\section*{Power law linking gate and substrate currents}

\subsection*{Statement}

Let $I_D$, $I_{\mathrm{sub}}$ and $I_G$ be the magnitudes of the drain, substrate and gate currents of an n-channel transistor. Suppose that impact ionisation and gate injection follow the lucky-electron laws
\begin{equation}\label{eq:lucky}
r_i\equiv\frac{I_{\mathrm{sub}}}{I_D}=C_i\,e^{-\phi_i/\theta},\qquad
r_b\equiv\frac{I_G}{I_D}=C_b\,e^{-\phi_b/\theta},\qquad
\theta=q\lambda E_m ,
\end{equation}
where $q$ is the elementary charge, $\lambda$ the mean free path and $E_m$ the peak channel field. Then
\begin{equation}\label{eq:power}
r_b=C_b\left(\frac{r_i}{C_i}\right)^{n},\qquad n=\frac{\phi_b}{\phi_i},
\end{equation}
a power law when the prefactors $C_i$ and $C_b$ are constant. The injection barrier $\phi_b$ and the ionisation threshold $\phi_i$ are energies measured from the channel's conduction-band edge. Under the premises below, the threshold exceeds the band gap $\varepsilon_g$:
\begin{equation}\label{eq:threshold}
\phi_i=\varepsilon_g\,\frac{2m_e+m_h}{m_e+m_h}.
\end{equation}

\subsection*{Premises}

Electrons start each free flight at the band edge, in a field taken as uniform and equal to $E_m$. Flights end with a constant probability $1/\lambda$ per unit distance along the field, and ionisation and injection are taken as too rare to alter this. The substrate current consists of the generated holes, and the gate current of electrons passing over a field-independent barrier.

The bands are isotropic and parabolic, with electron mass $m_e$, hole mass $m_h$ and extrema at the same wave vector. Ionisation conserves energy and crystal momentum, with no phonon or reciprocal-lattice vector involved.

The example models a silicon channel under an HfO$_2$ gate stack. It has an assumed gap of 1.1 eV, an assumed ratio $m_h/m_e=1$, and an assumed effective barrier of 2.0 eV, lowered from an assumed reference of 3.0 eV. Its prefactors are assumed constant. All numerical results belong to this model, not to the materials.

\subsection*{A wrong attempt}

The following argument is wrong. Creating an electron--hole pair costs the gap energy, so the attempt sets
\begin{equation}\label{eq:slip}
\phi_i=\varepsilon_g\qquad\text{(wrong)}.
\end{equation}
The substrate law then gives $1/\theta=-\ln(r_i/C_i)/\varepsilon_g$, and substitution into the gate law yields
\begin{equation}\label{eq:wrong}
r_b=C_b\left(\frac{r_i}{C_i}\right)^{n_w},\qquad
n_w=\frac{\phi_b}{\varepsilon_g}=1.82\qquad\text{(wrong)}.
\end{equation}

\subsection*{The symptom}

The attempt lets an electron of kinetic energy $\varepsilon_g$ ionise. That electron arrives with momentum $\sqrt{2m_e\varepsilon_g}$ and spends all its energy on the pair. The two electrons and the hole that emerge are therefore at rest, with zero total momentum. The event that sets the attempt's exponent violates momentum conservation.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:slip}. Energy conservation gives the bound $\phi_i\ge\varepsilon_g$, and the attempt turns it into an equality without justification. The elimination of $\theta$ is sound.

\subsection*{Mended derivation}

Let the incoming electron have momentum $\mathbf p$ and energy $\varepsilon=p^2/2m_e$. The three outgoing carriers have masses $m_j$, total mass $M=2m_e+m_h$, and momenta $\mathbf p_j$ that sum to $\mathbf p$. Completing the square in the energy balance gives
\begin{equation}\label{eq:balance}
\varepsilon-\varepsilon_g=\sum_j\frac{p_j^2}{2m_j}
=\frac{m_e}{M}\,\varepsilon+\sum_j\frac{|\mathbf p_j-m_j\mathbf p/M|^2}{2m_j}.
\end{equation}
The last sum is non-negative and vanishes when all three carriers share the velocity $\mathbf p/M$. The least energy that permits ionisation thus satisfies $\phi_i(1-m_e/M)=\varepsilon_g$, which is Eq.~\eqref{eq:threshold}. In the example $\phi_i=1.65$ eV. The attempt's event at $\varepsilon=\varepsilon_g$ lacks the energy $m_e\varepsilon_g/M=0.367$ eV needed to carry its momentum.

A flight exceeds a length $s$ with probability $e^{-s/\lambda}$ and gains the energy $qE_ms$ over that length. Final energies therefore have the density $e^{-\varepsilon/\theta}/\theta$. For each event $k=i,b$, take a yield that is zero below $\phi_k$ and equals $a_k(\varepsilon-\phi_k)^{\nu_k}$ above it, with constants $a_k>0$ and $\nu_k\ge0$. Then
\begin{equation}
r_k=\int_{\phi_k}^{\infty}a_k(\varepsilon-\phi_k)^{\nu_k}\,
\frac{e^{-\varepsilon/\theta}}{\theta}\,d\varepsilon
=a_k\,\Gamma(\nu_k+1)\,\theta^{\nu_k}\,e^{-\phi_k/\theta}.
\end{equation}
This is Eq.~\eqref{eq:lucky}, with the threshold in the exponent and $C_k=a_k\Gamma(\nu_k+1)\theta^{\nu_k}$. Inserting $1/\theta=-\ln(r_i/C_i)/\phi_i$ into the exponential of the gate law proves Eq.~\eqref{eq:power}.

As the field varies, the logarithmic slope is
\begin{equation}
\frac{d\ln r_b}{d\ln r_i}=\frac{\phi_b+\nu_b\theta}{\phi_i+\nu_i\theta}.
\end{equation}
It approaches $n$ when $\nu_k\theta\ll\phi_k$ for both events, which defines slowly varying prefactors. It equals $n$ for step yields, $\nu_i=\nu_b=0$, the case of the example.

\subsection*{Size of the error}

The relative error of the exponent is independent of the barrier:
\begin{equation}
\frac{n_w}{n}-1=\frac{m_e}{m_e+m_h}.
\end{equation}
In the example it is 50\,\%.

Calibrate both power laws at one stress point, and let $r_i$ be lower by a factor $K=1000$ in operation. Then $r_b$ falls by the factor $K^n$, whereas the attempt predicts $K^{n_w}$. Define the lifetime $\tau=Q/I_G$ as the time needed to inject a fixed charge $Q$. At a given operating drain current, the attempt's lifetime $\tau_w$ obeys
\begin{equation}
\frac{\tau_w}{\tau}=K^{\,n_w-n}.
\end{equation}

\begin{center}
\begin{tabular}{lcccc}
Model stack & $\phi_b$ (eV) & $n$ & $n_w$ (wrong) & $\tau_w/\tau$\\
\hline
Lowered barrier & 2.0 & 1.21 & 1.82 & 65.8\\
Reference barrier & 3.0 & 1.82 & 2.73 & 534
\end{tabular}
\end{center}

With these parameters, the wrong exponent for the lowered barrier equals the correct exponent for the reference barrier. For the model HfO$_2$ stack the attempt underestimates the operating gate current, and overestimates the lifetime, by a factor of 65.8.

Two straight lines leave the common stress point and draw apart on logarithmic axes, the attempt's falling ever further below the correct one. They show $r_b$, relative to its stress value, against the reduction factor $K$ for the lowered barrier $\phi_b=2.0$ eV, with $\varepsilon_g=1.1$ eV and $m_h/m_e=1$, so that their slopes are $-n=-1.21$ and $-n_w=-1.82$. The ratio of the correct value to the attempt's is $\tau_w/\tau$, which reaches the tabulated value at the marked operating point $K=1000$.

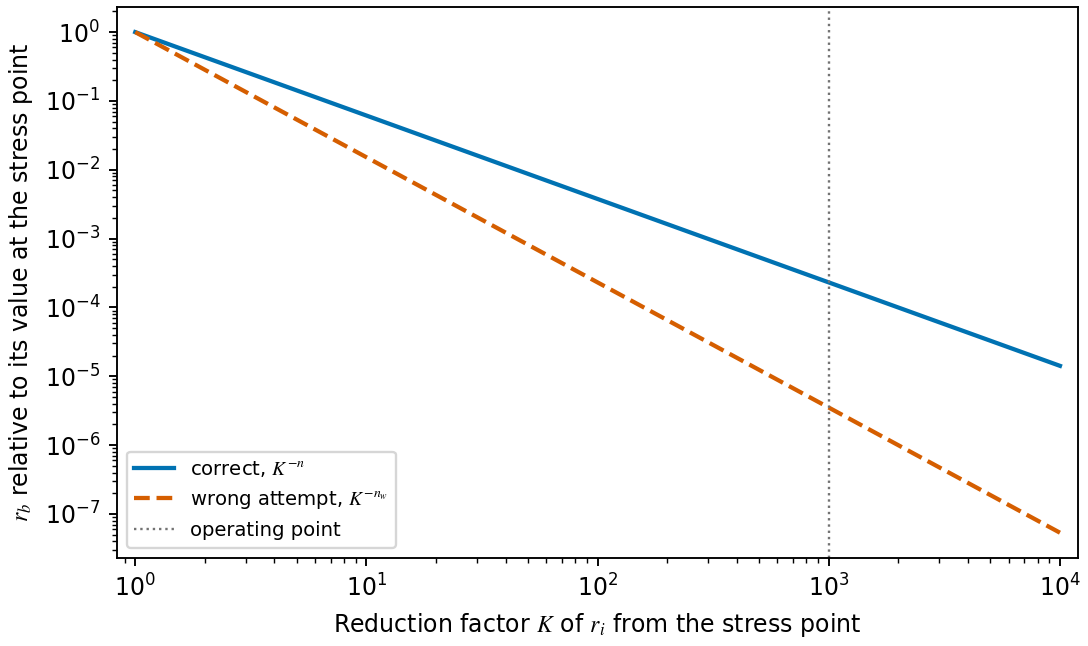

